Dear colleague,

The sign of one static slope tells you whether a threshold switch can deliver small-signal energy at its bias point, provided two other signs are known first. The device is a first-order memristor driven by current,

$$v=h(x,i),\qquad \frac{dx}{dt}=f(x,i),$$

with one state variable $x$. The claim is this: if $f_x<0$ and $h_i\ge 0$ at the operating point, then the point is locally active if and only if its dc differential resistance $h_i-h_xf_i/f_x$ is negative. Problems 1 to 5 prove this and read it in frequency. Problems 6 to 8 apply it to a model NbO₂ threshold switch.

**Conventions.** Current is positive when it enters the terminal of positive voltage, so $vi$ is the power absorbed by the device. The operating point $(X,I)$ satisfies $f(X,I)=0$, and $V=h(X,I)$. The functions $f$ and $h$ are continuously differentiable near it. Subscripts $x$ and $i$ denote partial derivatives taken there. Small deviations are $z=x-X$, $u=i-I$ and $w=v-V$, kept to first order. The imaginary unit is $\mathrm j$.

**Definition.** The small-signal energy absorbed up to time $t_1$ is

$$\mathcal E=\int_0^{t_1}w\,u\,dt,\qquad z(0)=0,$$

where $w$ is the first-order response to $u$. The point is *locally active* if some piecewise continuous $u$ and some finite $t_1$ give $\mathcal E<0$. Otherwise it is *locally passive*.

## Problem 1. The impedance

Find the ratio $Z(s)$ of the Laplace transforms of $w$ and $u$ for $z(0)=0$.

**Solution.** To first order, with $f(X,I)=0$,

$$\dot z=f_xz+f_iu,\qquad w=h_xz+h_iu.$$

The Laplace transform turns the first equation into $(s-f_x)\hat z=f_i\hat u$. Inserting $\hat z$ into the second gives

$$Z(s)=h_i+\frac{h_xf_i}{s-f_x}.$$

The first term is the response at frozen state. The second is the part that passes through the state. Three abbreviations will carry the rest of the letter:

$$a=-f_x,\qquad r=h_i,\qquad b=h_xf_i,\qquad\text{so}\qquad Z(s)=r+\frac{b}{s+a}.$$

## Problem 2. The static slope

Follow the equilibrium points $f(x,i)=0$ through the operating point as the current varies. Show that the slope of the resulting voltage–current curve, $dV/dI$, is $Z(0)$ when $f_x\ne0$.

**Solution.** Because $f_x\neq 0$, the implicit function theorem gives a differentiable equilibrium state $X(I)$ near the operating point. Differentiating $f(X(I),I)=0$ yields

$$\frac{dX}{dI}=-\frac{f_i}{f_x}.$$

The equilibrium voltage is $V(I)=h(X(I),I)$, hence

$$R_0\equiv\frac{dV}{dI}=h_i+h_x\frac{dX}{dI}=h_i-\frac{h_xf_i}{f_x}=r+\frac ba=Z(0).$$

The slope $R_0$ therefore belongs to equilibrium points. A current jump too fast for the state to follow shows $r$ instead.

## Problem 3. An energy identity

Express $\mathcal E$ through $r$, $R_0$ and $a$ in such a way that its sign can be read off. Assume $a\neq0$.

**Solution.** Define $q$ by

$$\dot q=-aq+u,\qquad q(0)=0.$$

Then $z=f_iq$, because both sides obey the same linear equation and start at zero. The voltage is $w=ru+bq$, and the energy becomes

$$\mathcal E=r\int_0^{t_1}u^2\,dt+b\int_0^{t_1}qu\,dt.$$

Now replace $u$ by $\dot q+aq$. Since $q\dot q$ is the derivative of $q^2/2$, and $q(0)=0$,

$$\int_0^{t_1}qu\,dt=\tfrac12q(t_1)^2+a\int_0^{t_1}q^2dt,$$

$$\int_0^{t_1}u^2\,dt=\int_0^{t_1}\dot q^2dt+a\,q(t_1)^2+a^2\int_0^{t_1}q^2dt.$$

The coefficient of $q(t_1)^2$ in $\mathcal E$ is $ra+b/2$, and that of $\int q^2dt$ is $a(ra+b)$. With $b=a(R_0-r)$ these are $a(r+R_0)/2$ and $a^2R_0$. Therefore

$$\mathcal E=r\int_0^{t_1}\dot q^2\,dt+\frac{a(r+R_0)}2\,q(t_1)^2+a^2R_0\int_0^{t_1}q^2\,dt.$$

No sign has been assumed for $a$, $r$ or $R_0$ up to here.

## Problem 4. The test

Let $f_x<0$ and $h_i\ge0$. Prove that the operating point is locally active if and only if $R_0<0$. Then show that neither sign condition can be dropped.

**Solution.** The premises read $a>0$ and $r\ge0$.

*If $R_0\ge0$, the point is passive.* All three terms of the energy identity are then non-negative, for every $u$ and every $t_1$. Hence $\mathcal E\ge0$.

*If $R_0<0$, the point is active.* One current with $\mathcal E<0$ is enough, and a step will do. Take $u=u_0\neq 0$ from $t=0$ on. Then $q=u_0(1-e^{-at})/a$, and integrating $u_0(ru_0+bq)$ gives

$$\mathcal E=u_0^2\left[R_0t_1+(r-R_0)\,\frac{1-e^{-at_1}}{a}\right].$$

Here $r-R_0>0$, and $1-e^{-at_1}<1$, so

$$\mathcal E<u_0^2\left[-|R_0|\,t_1+\frac{r-R_0}{a}\right].$$

The right-hand side is zero or negative once $t_1\ge(r-R_0)/(a|R_0|)$. This proves the claim.

*Why $h_i\ge0$ is needed.* Suppose $a>0$ but $r<0$. For a short step the formula above gives $\mathcal E/(u_0^2t_1)\to r$ as $t_1\to0$. A sufficiently short step thus gives $\mathcal E<0$, even if $R_0>0$. The static slope would miss this activity.

*Why $f_x<0$ is needed.* Suppose $f_x>0$, $r\ge0$ and $b<0$. Then $R_0=r+|b|/f_x>0$. With $a=-f_x$ the step energy is

$$\mathcal E=u_0^2\left[R_0t_1-\frac{|b|}{f_x^2}\left(e^{f_xt_1}-1\right)\right].$$

The exponential outgrows the linear term, so $\mathcal E$ becomes negative at large $t_1$. The point is active although its static slope is positive.

## Problem 5. What a sinusoidal probe sees

Keep $a>0$ and let $r>0$. For which angular frequencies $\omega$ does the device deliver average small-signal power to a sinusoidal current source?

**Solution.** For $u=U\cos\omega t$, the settled response is

$$w=U\left[\operatorname{Re}Z(\mathrm j\omega)\cos\omega t-\operatorname{Im}Z(\mathrm j\omega)\sin\omega t\right].$$

The transient decays because $a>0$. The average of $wu$ over a period is $\tfrac12U^2\operatorname{Re}Z(\mathrm j\omega)$. From Problem 1, with $b=a(R_0-r)$,

$$\operatorname{Re}Z(\mathrm j\omega)=r+\frac{ab}{a^2+\omega^2}=\frac{a^2R_0+\omega^2r}{a^2+\omega^2}.$$

This is a weighted mean of the static slope $R_0$ and the frozen-state resistance $r$, with positive weight on $R_0$ and non-negative weight on $r$. If $R_0\ge0$, it is non-negative at every frequency. If $R_0<0$, it is negative precisely for

$$|\omega|<\omega_{\mathrm e}=a\sqrt{\frac{|R_0|}{r}}.$$

A probe above $\omega_{\mathrm e}$ reports a positive real part at a locally active point. A positive reading at one high frequency is therefore no proof of passivity.

## Problem 6. The threshold switch: from three signs to one number

Now take a model NbO₂ threshold switch. Its state is a single temperature $T$. At fixed temperature it is ohmic, with an assumed thermally activated resistance, and it loses heat in proportion to its excess temperature:

$$v=iR(T),\qquad R(T)=R_\infty e^{\theta/T},\qquad \theta=\frac{E_{\mathrm a}}{k_{\mathrm B}},$$

$$C\frac{dT}{dt}=i^2R(T)-G(T-T_0).$$

Here $T_0$ is the ambient temperature, $C$ the heat capacity and $G$ the thermal conductance to ambient. All parameters are positive constants, and the bias is $I>0$. Check the two premises of the test, and find the bias range in which the device is locally active.

**Solution.** *Operating point.* The heating $I^2R(T)$ falls with $T$, while the loss $G(T-T_0)$ rises without bound from zero at $T_0$. They cross once, at some $T>T_0$. Each current thus has one settled temperature, fixed by

$$I^2R(T)=G(T-T_0).$$

*Derivatives.* With $R'(T)=-\theta R/T^2$, define the dimensionless number

$$\beta=\frac{\theta(T-T_0)}{T^2}=\frac{I^2|R'(T)|}{G}.$$

It compares the drop in heating per kelvin, at fixed current, with the rise in heat loss per kelvin. The derivatives at the operating point are

$$h_i=R,\qquad h_x=-\frac{I\theta R}{T^2},\qquad f_i=\frac{2IR}{C},\qquad f_x=-\frac GC(1+\beta).$$

Both premises hold at every bias $I>0$: $h_i=R>0$, and $f_x<0$ because $\beta>0$.

*Slope.* The product of the two mixed factors is

$$h_xf_i=-\frac{2I^2\theta R^2}{CT^2}=-\frac{2\beta GR}{C}.$$

Dividing by $a=G(1+\beta)/C$ and adding $R$ gives

$$R_0=R-\frac{2\beta R}{1+\beta}=R\,\frac{1-\beta}{1+\beta}.$$

The model device is locally active if and only if $\beta>1$.

*Temperature window.* The condition $\beta>1$ is $T^2-\theta T+\theta T_0<0$. It has solutions if and only if $\theta>4T_0$, and they fill the interval $T_-<T<T_+$ with

$$T_\pm=\frac\theta2\left(1\pm\sqrt{1-\frac{4T_0}{\theta}}\right).$$

*Current window.* Along the settled curve $I^2=G(T-T_0)/R(T)$, which increases with $T$. The temperature window therefore corresponds to one current window $I_-<I<I_+$. Inside it the settled voltage falls as the current rises. At its lower edge the slope changes from positive to negative, so the voltage has a local maximum there. That voltage is the threshold voltage of the settled curve.

## Problem 7. A bias point in the negative-slope region

The ambient is at 300 K and the current source is set to 0.1 mA. The model parameters are assumed: $E_{\mathrm a}=$ 0.2 eV, $R_\infty=$ 50 Ω, $G=$ 10⁻⁶ W/K and $C=$ 10⁻¹⁴ J/K. Is the device locally active, and how long must a small current step last before it has delivered net small-signal energy?

**Solution.** The activation temperature is $\theta=$ 2320 K, which exceeds $4T_0$. A negative-slope region therefore exists. Its lower edge lies at $T_-=$ 354 K, where the current is 0.0392 mA and the voltage has a local maximum of 1.38 V. Its upper edge in current is 3.20 mA. The chosen bias lies between these currents.

At the bias point the settled voltage falls as the current rises, whereas the voltage at frozen temperature rises with slope $h_i$. Both are plotted against current for an ambient at 300 K and the model parameters above, with the frozen temperature held at its settled value for 0.1 mA. The curves cross at the bias, beyond the maximum of the settled voltage at $I_-$.

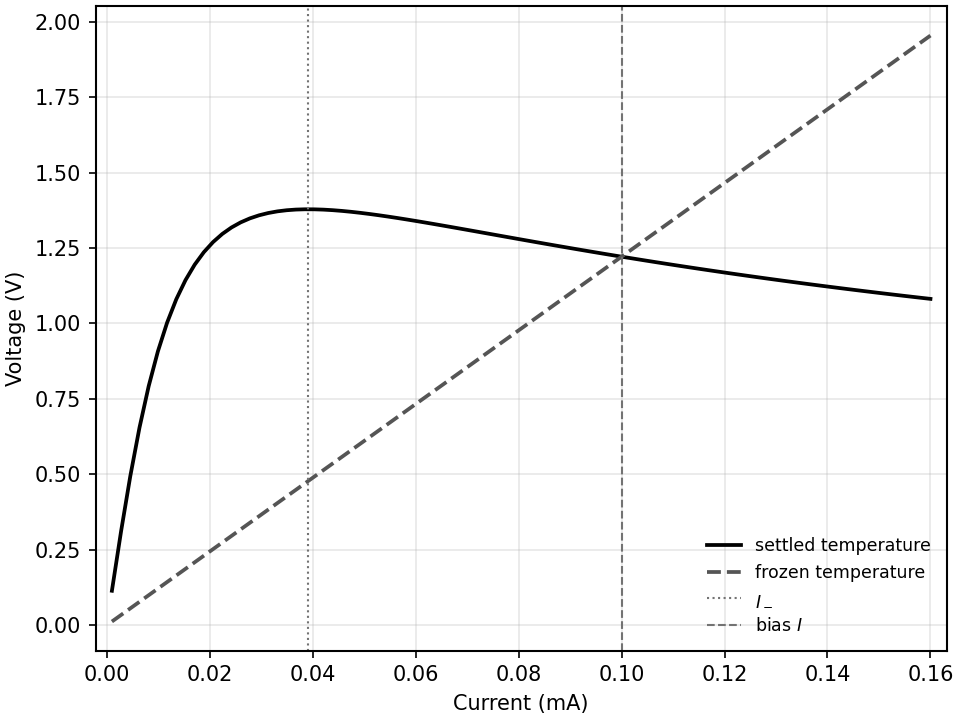

Solving $I^2R(T)=G(T-T_0)$ numerically gives the following point.

| Quantity | Value in the model |
|---|---|
| Temperature $T$ | 422 K |
| Voltage $V$ | 1.22 V |
| Frozen-state resistance $h_i=R$ | 1.22 × 10⁴ Ω |
| Number $\beta$ | 1.59 |
| State relaxation rate $a=-f_x$ | 2.59 × 10⁸ s⁻¹ |
| Static slope $R_0$ | −2780 Ω |
| Edge frequency $\omega_{\mathrm e}/2\pi$ | 19.7 MHz |

The premises $f_x<0$ and $h_i>0$ hold, and $R_0$ is negative. By Problem 4 the operating point is locally active. The edge frequency comes from Problem 5, which in this model simplifies to

$$\omega_{\mathrm e}=a\sqrt{\frac{\beta-1}{\beta+1}}=\frac GC\sqrt{\beta^2-1}.$$

For the step, the energy formula of Problem 4 starts at zero with slope $ru_0^2>0$. It is concave in $t_1$, because its second derivative is $-u_0^2(r-R_0)\,a\,e^{-at_1}<0$, and it becomes negative at large $t_1$. So it has one positive zero, the solution of

$$|R_0|\,a t_1=(r+|R_0|)\left(1-e^{-at_1}\right).$$

The break-even time is 20.7 ns. A shorter step absorbs net small-signal energy. A longer one delivers it.

This does not make the switch a source of total energy. Its total absorbed power is $vi=i^2R(T)\ge0$ at every instant. What turns negative is the product of the deviations from the bias.

## Problem 8. What the activity does to your circuit

Keep the bias of Problem 7. Determine whether a small disturbance grows (a) under an ideal current source, (b) under an ideal voltage source, and (c) under an ideal current source with a capacitance $C_{\mathrm p}$ across the device.

**Solution.** *(a)* The source enforces $u=0$, so $\dot z=-az$. The disturbance decays at the rate $a$. A locally active point can thus be stable, and this one is.

*(b)* The source enforces $w=0$, so a free motion $e^{st}$ requires $Z(s)=0$. Hence

$$s=-a-\frac br=-\frac{aR_0}{r}=\frac GC(\beta-1).$$

This is positive for $\beta>1$. The disturbance grows by a factor $e$ in 16.9 ns, so an ideal voltage source cannot hold the device at this point.

*(c)* The source supplies no deviation current, so $u+C_{\mathrm p}\dot w=0$, and a free motion requires $1+sC_{\mathrm p}Z(s)=0$. Multiplying by $s+a$ and using $ra+b=aR_0$ gives

$$rC_{\mathrm p}\,s^2+(1+aR_0C_{\mathrm p})\,s+a=0.$$

The first and last coefficients are positive. Both roots therefore have negative real part if and only if the middle coefficient is positive. With $R_0\ge0$ that holds for every capacitance. With $R_0<0$ a disturbance grows as soon as

$$C_{\mathrm p}>C_{\mathrm p}^*=\frac1{a|R_0|}=\frac{C}{GR(\beta-1)}.$$

For the assumed parameters $C_{\mathrm p}^*=$ 1.39 pF. At $C_{\mathrm p}=C_{\mathrm p}^*$ the middle term vanishes, and the roots are $s=\pm\mathrm j\omega$ with

$$\omega=\sqrt{\frac{a}{rC_{\mathrm p}^*}}=a\sqrt{\frac{|R_0|}{r}}=\omega_{\mathrm e}.$$

The small-signal oscillation sets in at the edge frequency of Problem 5, where the real part of the impedance is zero and the device neither absorbs nor delivers average small-signal power. At this bias, under a current source, small disturbances decay if the capacitance across the device is below $C_{\mathrm p}^*$. Above that value they grow.